\section*{Schmid factors of an axially loaded silicon crystal: problems and solutions}

\textbf{Conventions.} An ingot, a neck or a test bar carries an axial force $F$ spread uniformly over its cross-section $A$. The axial stress is $\sigma=F/A$, positive in tension, and all other loads are zero. The unit vector $\mathbf a$ points along the axis. Indices refer to the cubic axes $\mathbf e_1,\mathbf e_2,\mathbf e_3$. Slip is taken on $\{111\}$ planes along $\langle110\rangle$ directions. A slip system is a plane with unit normal $\mathbf n$ and a line in it with unit vector $\mathbf b$; reversing $\mathbf n$ or $\mathbf b$ gives the same system. Schmid factors are quoted as magnitudes.

\subsection*{Problem 1. Resolved shear stress}
Find the shear stress on a slip system, and an upper bound on its ratio to $\sigma$.

\textbf{Solution.} The stress tensor is $\sigma\,\mathbf a\mathbf a^{T}$. The force per area on the slip plane is this tensor applied to $\mathbf n$, which gives $\sigma(\mathbf a\cdot\mathbf n)\,\mathbf a$. Its component along $\mathbf b$ is
\begin{equation}
\tau=m\sigma,\qquad m=(\mathbf a\cdot\mathbf n)(\mathbf a\cdot\mathbf b).
\label{eq:schmid}
\end{equation}
Since $\mathbf n$ and $\mathbf b$ are orthonormal, $(\mathbf a\cdot\mathbf n)^2+(\mathbf a\cdot\mathbf b)^2\le1$. The product of two numbers is at most half the sum of their squares, so $|m|\le 1/2$. Changing tension to compression reverses the sign of $\tau$ and leaves $|m|$ unchanged.

\subsection*{Problem 2. The twelve systems in one formula}
List the slip systems and express $m$ through the components $a_1,a_2,a_3$ of $\mathbf a$.

\textbf{Solution.} Write the normals as $\mathbf n=(s_1,s_2,s_3)/\sqrt3$ with $s_i=\pm1$. Since $\mathbf n$ and $-\mathbf n$ describe one plane, there are four planes, represented by
\[
(s_1,s_2,s_3)=(1,1,1),\ (-1,1,1),\ (1,-1,1),\ (1,1,-1).
\]
For each pair $i\ne j$ there are two $\langle110\rangle$ lines, along $s_i\mathbf e_i-s_j\mathbf e_j$ and $s_i\mathbf e_i+s_j\mathbf e_j$. Their scalar products with $(s_1,s_2,s_3)$ are $0$ and $2$, so the first lies in the plane and the second does not. Three pairs on four planes give twelve systems. With $\mathbf b=(s_i\mathbf e_i-s_j\mathbf e_j)/\sqrt2$, equation \eqref{eq:schmid} becomes
\begin{equation}
|m|=\frac{|(u_1+u_2+u_3)(u_i-u_j)|}{\sqrt6},\qquad u_i=s_ia_i .
\label{eq:u}
\end{equation}

\subsection*{Problem 3. Axis [001]}
Find all twelve Schmid factors for a $[001]$ crystal.

\textbf{Solution.} Here $u_1=u_2=0$ and $u_3=s_3$, so the sum in \eqref{eq:u} has magnitude 1 on every plane. The difference $u_i-u_j$ has magnitude 1 for the pairs $(1,3)$ and $(2,3)$ and vanishes for $(1,2)$. Each of the four planes therefore has two loaded systems:
\begin{equation}
|m|=\frac1{\sqrt6}=0.408\quad\text{on 8 systems},\qquad m=0\quad\text{on 4 systems}.
\end{equation}

\subsection*{Problem 4. Axis [111]}
Repeat the calculation for a $[111]$ crystal.

\textbf{Solution.} With $a_i=1/\sqrt3$, equation \eqref{eq:u} reads
\[
|m|=\frac{|(s_1+s_2+s_3)(s_i-s_j)|}{3\sqrt6}.
\]
On $(111)$ all $s_i$ are equal, so its three systems have $m=0$: the slip directions are perpendicular to the axis. Each of the other planes has one negative sign, and the sum is 1. The two pairs that contain the negative index have $|s_i-s_j|=2$, and the third pair has zero. Hence
\begin{equation}
|m|=\frac{2}{3\sqrt6}=\frac{\sqrt6}{9}=0.272\quad\text{on 6 systems},\qquad m=0\quad\text{on 6 systems}.
\label{eq:m111}
\end{equation}

\subsection*{Problem 5. Axis [110]}
Repeat the calculation for a $[110]$ crystal and collect the three results.

\textbf{Solution.} Now $u_1=s_1/\sqrt2$, $u_2=s_2/\sqrt2$ and $u_3=0$. On the two planes with $s_1=-s_2$ the sum vanishes, so all six of their systems are unloaded. These planes contain the axis. On the two planes with $s_1=s_2$ the sum has magnitude $\sqrt2$. The pair $(1,2)$ gives zero, and the pairs $(1,3)$ and $(2,3)$ give $|u_i-u_j|=1/\sqrt2$. The product is 1, so $|m|=1/\sqrt6$ on 4 systems.

\begin{center}
\begin{tabular}{lccc}
axis & loaded systems $N$ & $|m|$ of each & unloaded systems\\ \hline
$[001]$ & 8 & $1/\sqrt6=0.408$ & 4\\
$[111]$ & 6 & $\sqrt6/9=0.272$ & 6\\
$[110]$ & 4 & $1/\sqrt6=0.408$ & 8
\end{tabular}
\end{center}

\subsection*{Problem 6. A sum rule that checks the table}
Sum $m^2$ over the twelve systems for an arbitrary axis. Check the table, and find the axes with the smallest sum.

\textbf{Solution.} Let $S=u_1+u_2+u_3$. Since $u_1^2+u_2^2+u_3^2=1$, the three squared differences on one plane add up to $3-S^2$. Thus
\[
\sum m^2=\frac16\sum_{\text{planes}}\left(3S^2-S^4\right).
\]
Over the four planes, each product $s_is_j$ with $i\ne j$ sums to zero. The terms with even powers of every $u_i$ remain. With $P=a_1^4+a_2^4+a_3^4$ and $Q=a_1^2a_2^2+a_2^2a_3^2+a_3^2a_1^2$,
\[
\sum_{\text{planes}}S^2=4,\qquad \sum_{\text{planes}}S^4=4(P+6Q)=4(3-2P),
\]
where the last step uses $P+2Q=1$. Therefore
\begin{equation}
\sum m^2=\frac43\left(a_1^4+a_2^4+a_3^4\right).
\label{eq:sum}
\end{equation}
The right side is $4/3$, $4/9$ and $2/3$ for $[001]$, $[111]$ and $[110]$. The table gives $8/6$, $6\cdot6/81$ and $4/6$, which agree. By the Cauchy--Schwarz inequality $P\ge1/3$, with equality when $a_1^2=a_2^2=a_3^2$. The $\langle111\rangle$ axes therefore have the smallest sum of squared Schmid factors.

\subsection*{Problem 7. How a [111] crystal deforms}
The six loaded systems of a $[111]$ crystal in tension slip at the same shear rate $\dot\gamma$. Find the velocity gradient and the axial strain rate. Velocity gradients of simultaneous slip are taken to add.

\textbf{Solution.} Slip on one system gives the velocity $\dot\gamma(\mathbf n\cdot\mathbf x)\mathbf b$ at position $\mathbf x$, hence the gradient $\dot\gamma\,\mathbf b\mathbf n^{T}$. Let $k$ be the index with the negative sign and $\mathbf w=(1,1,1)^T$. Then $\mathbf n=(\mathbf w-2\mathbf e_k)/\sqrt3$. The two slip directions, signed so that $m>0$, are $(\mathbf e_i+\mathbf e_k)/\sqrt2$ with $i\ne k$; their sum is $(\mathbf w+\mathbf e_k)/\sqrt2$. Adding the planes gives
\begin{equation}
\mathbf L=\frac{\dot\gamma}{\sqrt6}\sum_{k=1}^{3}(\mathbf w+\mathbf e_k)(\mathbf w-2\mathbf e_k)^T
=\frac{2\dot\gamma}{\sqrt6}\left(\mathbf w\mathbf w^T-\mathbf 1\right)
=\frac{2\dot\gamma}{\sqrt6}\left(3\mathbf a\mathbf a^T-\mathbf 1\right).
\label{eq:L}
\end{equation}
The axial rate is
\begin{equation}
\dot\varepsilon=\mathbf a^T\mathbf L\mathbf a=\frac{4}{\sqrt6}\,\dot\gamma=6m\dot\gamma .
\end{equation}
Every transverse direction contracts at $\dot\varepsilon/2$, so the volume is conserved. Since $\mathbf L$ is symmetric, equal slip on the six systems produces no rotation.

For any axis with $N$ equally slipping systems of equal $m>0$, the same projection gives $\dot\varepsilon=Nm\dot\gamma$, because each term contributes $(\mathbf a\cdot\mathbf b)(\mathbf n\cdot\mathbf a)\dot\gamma$.

\subsection*{Problem 8. A slightly tilted axis}
The axis is tilted from $[111]$ by a small angle $\theta>0$ towards $[001]$. Find how the six equal Schmid factors split.

\textbf{Solution.} The tilted axis is
\[
\mathbf a=\cos\theta\,\frac{(1,1,1)}{\sqrt3}+\sin\theta\,\frac{(-1,-1,2)}{\sqrt6}.
\]
Inserting the normals and directions of Problem 7 into \eqref{eq:schmid} gives three pairs of systems:
\begin{align}
m_A&=\frac{(\cos\theta+\sqrt2\sin\theta)(2\cos\theta+\sin\theta/\sqrt2)}{3\sqrt6},\\
m_B&=\frac{(\cos\theta+\sqrt2\sin\theta)(2\cos\theta-\sqrt2\sin\theta)}{3\sqrt6},\\
m_C&=\frac{(\cos\theta-2\sqrt2\sin\theta)(2\cos\theta+\sin\theta/\sqrt2)}{3\sqrt6}.
\end{align}
Pair A has $k=1$ or $2$ with $i=3$. Pair B has $k=1,i=2$ or $k=2,i=1$. Pair C has $k=3$. Their slopes at $\theta=0$ are $5/(6\sqrt3)$, $2/(6\sqrt3)$ and $-7/(6\sqrt3)$, so $m_A>m_B>m_C$ for small $\theta>0$. The extreme pairs share a factor, and
\begin{equation}
\frac{m_A}{m_C}=\frac{1+\sqrt2\tan\theta}{1-2\sqrt2\tan\theta}.
\label{eq:tilt}
\end{equation}

The Schmid factors $m_A$, $m_B$ and $m_C$ are plotted against the tilt $\theta$ from $[111]$ towards $[001]$. They start from the common value 0.272 and fan out: $m_A$ rises, $m_C$ falls more steeply towards zero, and $m_B$ changes little.

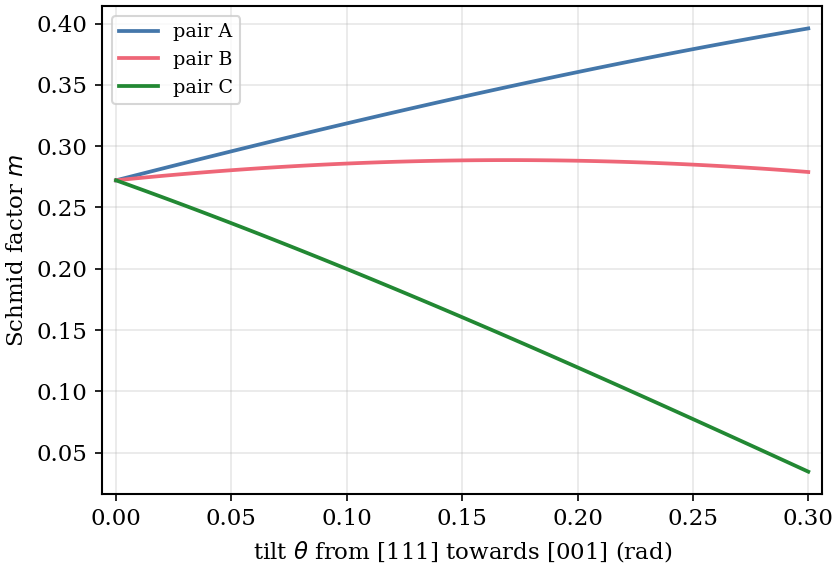

\subsection*{Problem 9. A [111] silicon bar in tension at 1100 K}
A square $[111]$ bar of side 4 mm is pulled at 1100 K with an axial strain rate of 0.0001 s$^{-1}$, carried entirely by slip. As a model, every system obeys
\begin{equation}
\dot\gamma=\dot\gamma_0\left(\frac{\tau}{\tau_0}\right)^p e^{-U/k_BT},\qquad \tau\ge0,
\label{eq:flow}
\end{equation}
with assumed parameters $\dot\gamma_0=100000$ s$^{-1}$, $\tau_0=10$ MPa, $p=3$ and $U=2$ eV. The slip direction is signed so that $\tau\ge0$.

(a) Find the axial stress and the force at the initial cross-section.
(b) Compare the stress with that of $[001]$ and $[110]$ bars at the same temperature and strain rate.
(c) Find the ratio of the slip rates on pairs A and C if the axis is tilted by 0.02 rad towards $[001]$.

\textbf{Solution.} (a) The loaded systems have equal $\tau=m\sigma$ and hence equal $\dot\gamma$; the unloaded ones do not slip. Putting \eqref{eq:flow} into $\dot\varepsilon=Nm\dot\gamma$ and solving for the stress gives
\begin{equation}
\sigma=\frac{\tau_0}{m}\left(\frac{\dot\varepsilon\,e^{U/k_BT}}{Nm\dot\gamma_0}\right)^{1/p}.
\label{eq:sigma}
\end{equation}
At 1100 K the exponent $U/k_BT$ is 21.1. With $N=6$ and $m=\sqrt6/9$ from \eqref{eq:m111}, the axial stress is 35.4 MPa. The resolved shear stress on each loaded system is 9.63 MPa, and the force is $F=\sigma A=566$ N.

(b) The Schmid factors of $[001]$ and $[111]$ are in the ratio $3/2$, and the numbers of loaded systems are in the ratio $4/3$. From \eqref{eq:sigma},
\begin{equation}
\frac{\sigma_{111}}{\sigma_{001}}=\left(\frac32\right)^{1+1/p}\left(\frac43\right)^{1/p}=1.89.
\end{equation}
For $[110]$ the product $Nm=4/\sqrt6$ equals that of $[111]$, so the bracket in \eqref{eq:sigma} cancels and $\sigma_{111}/\sigma_{110}=3/2$ for every $p>0$. The model stresses are 18.7 MPa for $[001]$ and 23.6 MPa for $[110]$. Of the three bars, the $[111]$ bar needs the largest stress.

(c) Both pairs feel the same $\sigma$ and $T$, so \eqref{eq:flow} makes their rate ratio the $p$-th power of \eqref{eq:tilt}:
\begin{equation}
\frac{\dot\gamma_A}{\dot\gamma_C}=\left(\frac{1+\sqrt2\tan\theta}{1-2\sqrt2\tan\theta}\right)^p=1.29.
\end{equation}
The tilt thus removes the equal slip assumed in Problem 7. The stresses and the rate ratio follow from the assumed flow law; the Schmid factors follow from the slip geometry and the uniaxial load.